## Flexural mode coupled quadratically to a carrier: what happens if I change one thing?

I model a flat, mirror-symmetric sheet of the graphene or h-BN kind. One carrier hops weakly between sites, and each site has a dispersionless flexural mode of energy $\Omega$:

$$H=H_{\rm hop}+\sum_j\Omega\, b_j^\dagger b_j+\sum_j n_j\left[g_1(b_j+b_j^\dagger)+g_2(b_j+b_j^\dagger)^2\right].$$

My assumed parameters are $\Omega$ = 100 meV and $g_2$ = 20 meV, with $g_1=0$. Starting from there, what happens to the polaron energy, its spectral weight and the phonon continuum in $A(k,\omega)$ if I

1. reverse the sign of $g_2$,
2. double $g_2$,
3. make the vibrating mass heavier by an assumed factor of 1.2, with all force constants fixed,
4. put a support on one side, which adds an assumed $g_1$ = 50 meV and leaves $\Omega$ and $g_2$ alone,
5. double $g_2$ with that support in place?

Can the signs be seen before computing anything?

---

## Answer

Yes, except for the change of the spectral weight in case 5, whose sign depends on the values of the parameters. The carrier does two things to the oscillator under it: it changes the stiffness (through $g_2$) and shifts the rest position (through $g_1$). The five answers follow from keeping these apart.

**Conventions.** $\Omega$, $g_1$, $g_2$ and $W$ are energies. The temperature is zero, and $A(k,\omega)$ describes adding one carrier to the phonon vacuum. Energies are counted from that vacuum, with the bare site level at zero. Hopping is kept to first order, and $\Omega+4g_2>0$.

### The result to reason from

On the occupied site put $b+b^\dagger=\sqrt2\,q$, with $p$ conjugate to $q$ and $[q,p]=i$. Then

$$H_{\rm site}=\frac{\Omega}{2}p^2+\frac{\Omega+4g_2}{2}q^2+\sqrt2\,g_1q-\frac{\Omega}{2}.$$

This is an oscillator of energy $W=\sqrt{\Omega(\Omega+4g_2)}$, centred at $q_0=-\sqrt2\,g_1/(\Omega+4g_2)$. Completing the square gives its ground-state energy:

$$E=\frac{W-\Omega}{2}-\frac{g_1^2}{\Omega+4g_2}.$$

The weight $Z$ is the squared overlap of its ground state $\phi_0$ with the phonon vacuum. These are two Gaussians, proportional to $e^{-\lambda(q-q_0)^2/2}$ and $e^{-q^2/2}$, with $\lambda=W/\Omega$. Their overlap integral gives

$$Z=\frac{2\sqrt{\Omega W}}{\Omega+W}\exp\left[-\frac{2g_1^2}{(\Omega+4g_2)^2}\,\frac{W}{\Omega+W}\right].$$

A hop must return the old site to its vacuum and dress the new one. Each step contributes one overlap factor, so a bare band $\varepsilon_k$ becomes $E_k=E+Z\varepsilon_k$.

**Parity.** For $g_1=0$ the Hamiltonian changes the phonon number on any site by 0 or ±2. The parity $(-1)^{b_j^\dagger b_j}$ is therefore conserved on every site. Adding a carrier to the vacuum starts with all sites even, so a carrier that moves away can leave behind two phonons on a site, but not one. Those phonons sit on an empty site and cost $\Omega$ each, not $W$. The continuum thus starts at $E_{\min}+2\Omega$, where $E_{\min}$ is the bottom of the polaron band.

### Signs and sizes by reasoning

**1. Reversed $g_2$.** The mode under the carrier now softens, so $E$ turns negative. With $s=|4g_2|/\Omega<1$, the drop is $\frac{\Omega}{2}(\sqrt{1+s}-\sqrt{1-s})$, which exceeds $2|g_2|$. For the weight, write the $g_1=0$ result as

$$Z=\frac{1}{\cosh\left[\frac{1}{2}\ln\sqrt{1+4g_2/\Omega}\right]}.$$

Since $(1-s)(1+s)<1$, the logarithm is larger in magnitude for softening, so $Z$ falls. The continuum edge stays $2\Omega$ above the band bottom. The even internal excitation, two quanta $W$ above $E$, however, moves from above that edge to below it, provided the hopping is weak enough.

**2. Doubled $g_2$.** $E$ rises. Because $W$ is a concave function of $g_2$ and $E$ vanishes at $g_2=0$, the rise is smaller than the original $E$. The squeezing grows, so $Z$ falls.

**3. Heavier mass.** Let $K$ be the spring constant and $\kappa$ the stiffness added by the carrier. Then $\Omega=\hbar\sqrt{K/M}$ and $4g_2=\hbar^2\kappa/(M\Omega)$, so $4g_2/\Omega=\kappa/K$ contains no mass. $Z$ stays put, while $E$ and the distance $2\Omega$ to the continuum both shrink as $M^{-1/2}$.

**4. One-sided support.** Mirror reflection sends $q\to-q$ and leaves $n_j$ unchanged, which is why $g_1$ vanished before. Now the oscillator is displaced: $E$ drops by $g_1^2/(\Omega+4g_2)$ and $Z$ acquires an exponential factor below one. Parity is lost, so a single phonon can be left behind and the continuum starts at $E_{\min}+\Omega$. Moving the support to the other face reverses $g_1$, which changes neither $E$ nor $Z$.

**5. Doubled $g_2$ on the support.** Both terms of $E$ increase, so $E$ rises. For $Z$ there is a contest: a stiffer oscillator is squeezed more but displaced less. With $\gamma=g_1/\Omega$,

$$\frac{\partial\ln Z}{\partial\lambda}=\frac{1-\lambda}{2\lambda(1+\lambda)}+\frac{2\gamma^2(3+4\lambda)}{\lambda^4(1+\lambda)^2}.$$

For $\lambda>1$ this is positive when

$$\lambda^3(\lambda^2-1)<4\gamma^2(3+4\lambda).$$

The ratio of the left side to the right side grows with $\lambda$, so it is enough to check the stiffer end. There the left side is 6.71 and the right side 9.45. The reduced displacement wins, and $Z$ **rises**, opposite to case 2.

The contest between stronger squeezing and smaller displacement can be followed by plotting $Z$ against $g_2$ at fixed $\Omega$ = 100 meV, for the symmetric sheet and for the support with $g_1$ = 50 meV. Between the marked values $g_2$ = 20 meV and 40 meV, $Z$ falls on the symmetric sheet but rises on the support. At still larger $g_2$ the supported curve passes a maximum and falls too, because the squeezing then wins.

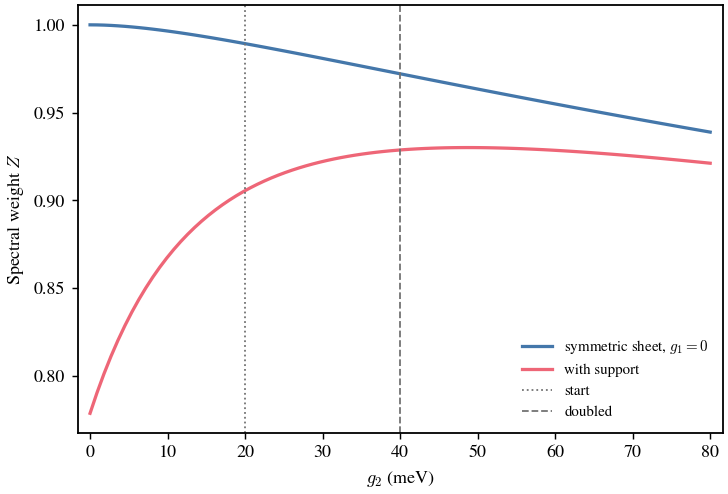

### The calculation

The last column is the distance from the polaron band bottom to the continuum edge. All energies are in meV.

| Case | $W$ | $E$ | $Z$ | Edge |
|---|---:|---:|---:|---:|
| Start | 134.2 | 17.1 | 0.989 | 200.0 |
| 1. $g_2$ reversed | 44.7 | -27.6 | 0.924 | 200.0 |
| 2. $g_2$ doubled | 161.2 | 30.6 | 0.972 | 200.0 |
| 3. Heavier mass | 122.5 | 15.6 | 0.989 | 182.6 |
| 4. Support | 134.2 | 3.2 | 0.906 | 100.0 |
| 5. Support, $g_2$ doubled | 161.2 | 21.0 | 0.929 | 100.0 |

Four rows deserve a second look.

- **Case 1:** $E$ drops by 44.7 meV, more than the bound $2|g_2|$ = 40.0 meV. The even internal excitation lies 89.4 meV above $E$, below the continuum edge.
- **Case 4:** $E$ drops by 13.9 meV. In $\phi_0$ the ratio of one-phonon to zero-phonon probability is
$$\left[\frac{2g_1W}{(\Omega+W)(\Omega+4g_2)}\right]^2,$$
here 0.101. It vanishes with $g_1$, as parity demands. In the limit of vanishing hopping, the continuum edge itself moves down by $\Omega+g_1^2/(\Omega+4g_2)$ = 113.9 meV.
- **Cases 2 and 5:** the same doubling of $g_2$ changes $Z$ by -0.017 on the symmetric sheet and by 0.023 on the support. For $\lambda>1$, a small added stiffness raises $Z$ if $|g_1|/\Omega$ is large enough to satisfy the inequality in case 5, and lowers $Z$ if that inequality is reversed, as it is for $g_1=0$.